QUESTION

High-spin or low-spin: where do pairing energies like 15B/2 + 5C come from, and what do they say about Fe³⁺ in SrTiO₃?

I want to decide whether Fe³⁺ on the Ti site of SrTiO₃ has five unpaired electrons or one. I know the rule "low-spin if 10Dq exceeds the pairing energy P", with a different combination of the Racah parameters B and C for d⁴, d⁵, d⁶ and d⁷. I can't see where these combinations come from, why P is called a mean, or whether a state with three unpaired electrons could get in between. Can the rule be built up from the electron repulsion in steps that I can check?

ANSWER

Yes. Seven short problems do it, each followed by its solution.

Conventions. The ion sits in a regular octahedron. The orbitals xy, xz, yz (called t) lie at −2Δ/5 and the orbitals z², x²−y² (called e) at +3Δ/5, with Δ = 10Dq. All five are real, normalised d orbitals with one common radial function. Spin-orbit coupling and mixing between different configurations tᵐeⁿ are left out; this is what "diagonal strong-field energies" means.

For two orbitals a and b, J(a,b) is the Coulomb repulsion of the charge densities a² and b², and K(a,b) is the exchange integral, the self-repulsion of the product ab. A Slater determinant has the repulsion energy

E = (sum of J over all electron pairs) − (sum of K over pairs with parallel spins).

The radial integrals are F⁰, F² and F⁴ (the superscripts are labels), and the Racah parameters are

A = F⁰ − F⁴/9, B = F²/49 − 5F⁴/441, C = 5F⁴/63.

I take B and C as positive. Every J below is counted from A, that is, A is subtracted from the Coulomb repulsion of each electron pair. States with the same number of electrons have the same number of pairs, so their energy differences do not change.

PROBLEM 1. Find the Coulomb integrals of z² with every d orbital.

Solution. Expand 1/r₁₂ in Legendre polynomials P_k(cos γ), where γ is the angle between the two position vectors. The density of z² is symmetric about the z axis, so P_k(cos γ) may be averaged over the azimuth of electron 1. By the addition theorem the average is P_k(cos θ₁) P_k(cos θ₂). Hence

J(z²,b) = Σ_k F^k p_k(z²) p_k(b) − A, where p_k(b) is the mean of P_k(cos θ) over the density b².

The density b² is even and of fourth degree in the direction components, so k = 0, 2, 4 are the terms that survive. With u = cos θ, the densities integrated over azimuth are

z²: (5/8)(3u² − 1)²
xz, yz: (15/4) u²(1 − u²)
xy, x²−y²: (15/16)(1 − u²)²

Integrating from u = −1 to 1 gives

z²: p₂ = 2/7, p₄ = 2/7
xz, yz: p₂ = 1/7, p₄ = −4/21
xy, x²−y²: p₂ = −2/7, p₄ = 1/21

and p₀ = 1 throughout. In Racah parameters:

J(z²,z²) = 4B + 3C
J(z²,xy) = J(z²,x²−y²) = −4B + C
J(z²,xz) = J(z²,yz) = 2B + C

PROBLEM 2. Get the other integrals from symmetry.

Solution.

(a) Coulomb sums. The density of all five orbitals together is spherical. The repulsion of any d orbital with this full set is therefore 5(F⁰ − A) = 7C.

The density of the three t orbitals together is cubic, and a cubic potential does not split the e pair. Both e orbitals therefore have the same repulsion with the t set. From Problem 1 it is (−4B + C) + 2(2B + C) = 3C.

(b) Self-repulsion. For x²−y² the full-set sum gives

J(x²−y²,x²−y²) = 7C − 3C − (−4B + C) = 4B + 3C,

the same as for z². A 45° rotation about z turns x²−y² into xy, and cubic rotations turn xy into xz and yz. So all five orbitals have the same self-repulsion, U = 4B + 3C.

(c) Two different t orbitals. By cubic symmetry each t orbital has the same repulsion with the e pair, namely 2(3C)/3 = 2C. The full-set sum for a t orbital then leaves

J(t,t′) = (7C − U − 2C)/2 = −2B + C.

(d) Exchange within t and within e. Suppose a rotation turns a into a′ = ca + sb, with c² + s² = 1 and cs ≠ 0. The self-repulsion of a′ is still U. Expanding it gives

U = (c⁴ + s⁴)U + 2c²s²J(a,b) + 4c²s²K(a,b),

because the terms with an odd number of factors a or b vanish by reflection (xz with yz) or by a 90° rotation about z (z² with x²−y²). Since 1 − c⁴ − s⁴ = 2c²s², the subtraction of A leaves this equation unchanged, and it follows that K(a,b) = [U − J(a,b)]/2. A 45° rotation about z mixes xz with yz, and a 120° rotation about [111] mixes z² with x²−y². So

K(t,t′) = 3B + C, K(e,e′) = 4B + C.

(e) Exchange between e and t. A full set of five parallel electrons exerts an exchange field that is invariant under rotation. The sum of K(a,b) over all b, including the self-repulsion K(a,a), is then the same for every a. The self-repulsion is the same for every a too, and so is the sum κ of K(a,b) over the four other orbitals. With the values from (d), adding up all t–e exchange from the t side and from the e side gives

3[κ − 2(3B + C)] = 2[κ − (4B + C)],

so κ = 10B + 4C. One e orbital has the exchange (10B + 4C) − (4B + C) = 6B + 3C with the three t orbitals together.

Collected for use:

two parallel t electrons: −5B
two parallel e electrons: −8B
an e electron with three parallel t electrons: −6B
an e electron with three antiparallel t electrons: 3C
a t electron with three antiparallel t electrons: U + 2(−2B + C) = 5C
any d electron with five antiparallel ones: 7C

PROBLEM 3. Compare high-spin and low-spin d⁴.

Solution. High-spin is t³e with four parallel spins. Low-spin is t⁴ with three spins up and one down. In both, all unpaired electrons are parallel, so a single determinant has a definite total spin. In each configuration this spin occurs with one orbital term, so the energy of the determinant is the diagonal energy of that term. Both statements also hold for the pairs of states in Problem 4.

High-spin: 3(−5B) − 6B = −21B
Low-spin: 3(−5B) + 5C = −15B + 5C

One electron has moved from e to t, which gains Δ. Therefore

E(low) − E(high) = 6B + 5C − Δ.

PROBLEM 4. Do the same for d⁵, d⁶ and d⁷.

Solution. Add electrons one at a time to the states already found.

d⁵, high-spin t³e²: the second e electron adds −6B − 8B. Total −35B.
d⁵, low-spin t⁵: the second down electron adds 5C − 5B. Total −20B + 10C.

d⁶, high-spin t⁴e²: a down electron meets five up electrons and adds 7C. Total −35B + 7C.
d⁶, low-spin t⁶: the third down electron adds 5C + 2(−5B). Total −30B + 15C.

d⁷, high-spin t⁵e²: the second down electron adds 7C − 5B. Total −40B + 14C.
d⁷, low-spin t⁶e: the e electron adds −6B + 3C. Total −36B + 18C.

Two electrons move from e to t in d⁵ and d⁶, one in d⁷. The differences E(low) − E(high) are

d⁵: 15B + 10C − 2Δ
d⁶: 5B + 8C − 2Δ
d⁷: 4B + 4C − Δ

PROBLEM 5. State the criterion and put the four cases in order.

Solution. Let m be the number of electrons moved from e to t. Every difference has the form m(P − Δ), where P is the extra repulsion per moved electron:

P(d⁴) = 6B + 5C
P(d⁵) = 15B/2 + 5C
P(d⁶) = 5B/2 + 4C
P(d⁷) = 4B + 4C

The low-spin state lies below the high-spin state if 10Dq > P. For d⁵ and d⁶, P is a mean over two moved electrons, hence "mean pairing energy".

At common B and C the gaps between successive thresholds are

P(d⁷) − P(d⁶) = 3B/2
P(d⁴) − P(d⁷) = 2B + C
P(d⁵) − P(d⁴) = 3B/2

All three are positive. As 10Dq grows, d⁶ crosses first, then d⁷, then d⁴, and d⁵ last.

The C terms can be counted by hand. In the totals above, each antiparallel pair contributes C and each doubly occupied orbital another 2C. Each moved electron creates one more doubly occupied orbital. It also turns parallel pairs into antiparallel ones: three per moved electron in d⁴ and d⁵, two in d⁶ and d⁷. This gives 5C in the first two cases and 4C in the others.

PROBLEM 6. When two electrons have to move, can the state with one of them moved become the lowest of the three?

Solution. Take d⁵ first. The intermediate configuration is t⁴e with three unpaired parallel spins. Start from the high-spin d⁴ state with z² occupied, −21B, and add a down electron in xy. It adds 5C with the t electrons and J(z²,xy) = −4B + C with the e electron. The total is −25B + 6C.

Had the e electron been in x²−y², the last term would be J(x²−y²,xy) = 2C − (−4B + C) = 4B + C, which is higher by 8B. These two choices represent the two orbital triplets of this configuration and spin, so the z² choice is the lower one. Relative to high-spin:

intermediate: 10B + 6C − Δ
low-spin: 15B + 10C − 2Δ

The first moved electron costs 10B + 6C in repulsion and the second 5B + 4C. Their mean is P(d⁵).

For d⁶ the intermediate configuration is t⁵e with two unpaired spins. Start from t⁵ with xy singly occupied, −20B + 10C, and add an up electron in x²−y². It adds −6B with the three up electrons. With each of the two down electrons, in xz and yz, it adds J(x²−y²,xz) = 2C − (2B + C) = −2B + C. The total is −30B + 12C, again the lower of two triplets by 8B. Relative to high-spin it lies at 5B + 5C − Δ.

Now compare the intermediate energy with the average of the high-spin and low-spin energies. In both ions the difference is

5B/2 + C,

whatever Δ is. A level above the average of two others is above the lower of them. So the intermediate state is never the lowest of the three, and the ground state within this set changes directly from high-spin to low-spin at Δ = P.

PROBLEM 7. Apply the criterion to Fe³⁺ in SrTiO₃. How far would the octahedron have to shrink to make the ion low-spin?

Solution. Fe³⁺ has 23 electrons. With 18 of them in the closed shells up to 3p, the configuration is 3d⁵. Put the ion on the Ti site, with the six oxygen neighbours left in a regular octahedron.

Step 1, the parameters. I assume B = 0.08 eV, C = 0.4 eV and 10Dq = 1.5 eV. These are round model values, so the energies below belong to the model and are not measured properties of the crystal.

Step 2, the thresholds. With these B and C, the four mean pairing energies are

d⁶: P = 1.80 eV
d⁷: P = 1.92 eV
d⁴: P = 2.48 eV
d⁵: P = 2.60 eV

The last line applies to Fe³⁺. Since 10Dq is smaller than P(d⁵), the model ion is high-spin, t³e², with five unpaired electrons. The chosen 10Dq is below the other three thresholds as well, so d⁴, d⁶ and d⁷ ions with the same parameters would also be high-spin.

Step 3, the excited states. Above the high-spin state lie

three unpaired electrons: 10B + 6C − Δ = 1.70 eV
one unpaired electron: 2(P − Δ) = 2.20 eV

The intermediate state is the lower of these two, but it is still above the high-spin state, in line with Problem 6.

The intermediate and low-spin energies of the model ion are compared with the high-spin energy as 10Dq varies, with B = 0.08 eV and C = 0.4 eV held fixed. The low-spin line meets the high-spin line at 10Dq = 2.60 eV, where the intermediate state still lies 0.600 eV above both. The intermediate state drops below the high-spin state only at larger 10Dq, where the low-spin state is already lower.

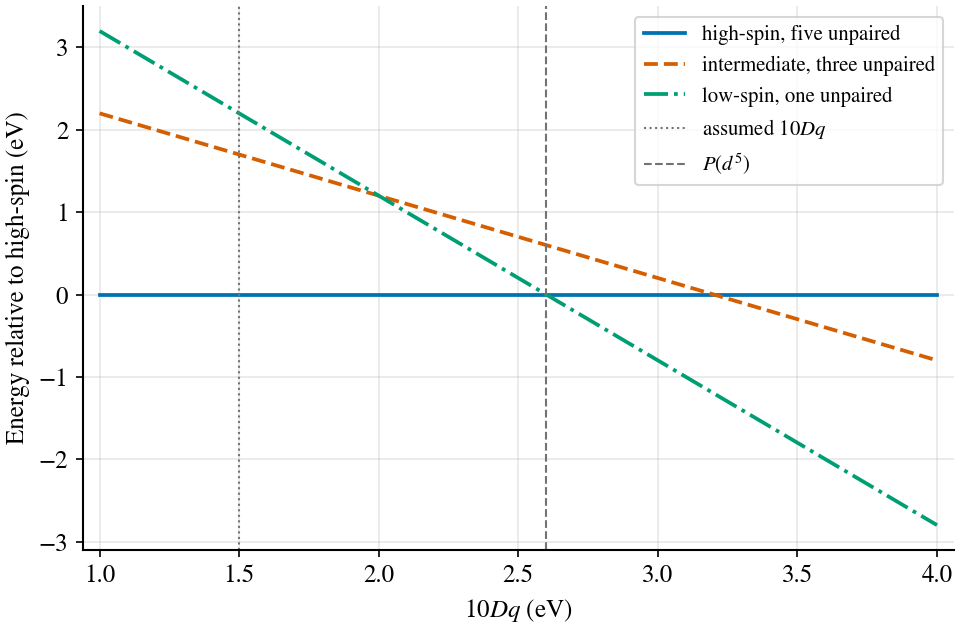

Step 4, the bond length. In the cubic perovskite the Ti–O distance is half the lattice constant. The compiled room-temperature value a = 3.905 Å (Yubo Zhang 2017) gives R₀ = 1.95 Å. I assume that the Fe–O distance starts at this value and that the chosen 10Dq belongs to it.

For six point charges at distance R, the fourth-order term of the potential splits the d level, and it varies as 1/R⁵. Take this law for 10Dq, and keep B, C and the radial function fixed while all six bonds shrink equally. The crossing condition is

10Dq · (R₀/R)⁵ = P(d⁵), so R = R₀ (10Dq/P(d⁵))^(1/5).

The model ion becomes low-spin when R falls below 1.75 Å, a contraction of 10 % in every Fe–O bond.

So for your ion the number to compare with 10Dq is 15B/2 + 5C, the highest of the four thresholds at given B and C. With the parameters assumed here, Fe³⁺ on the Ti site keeps all five spins parallel.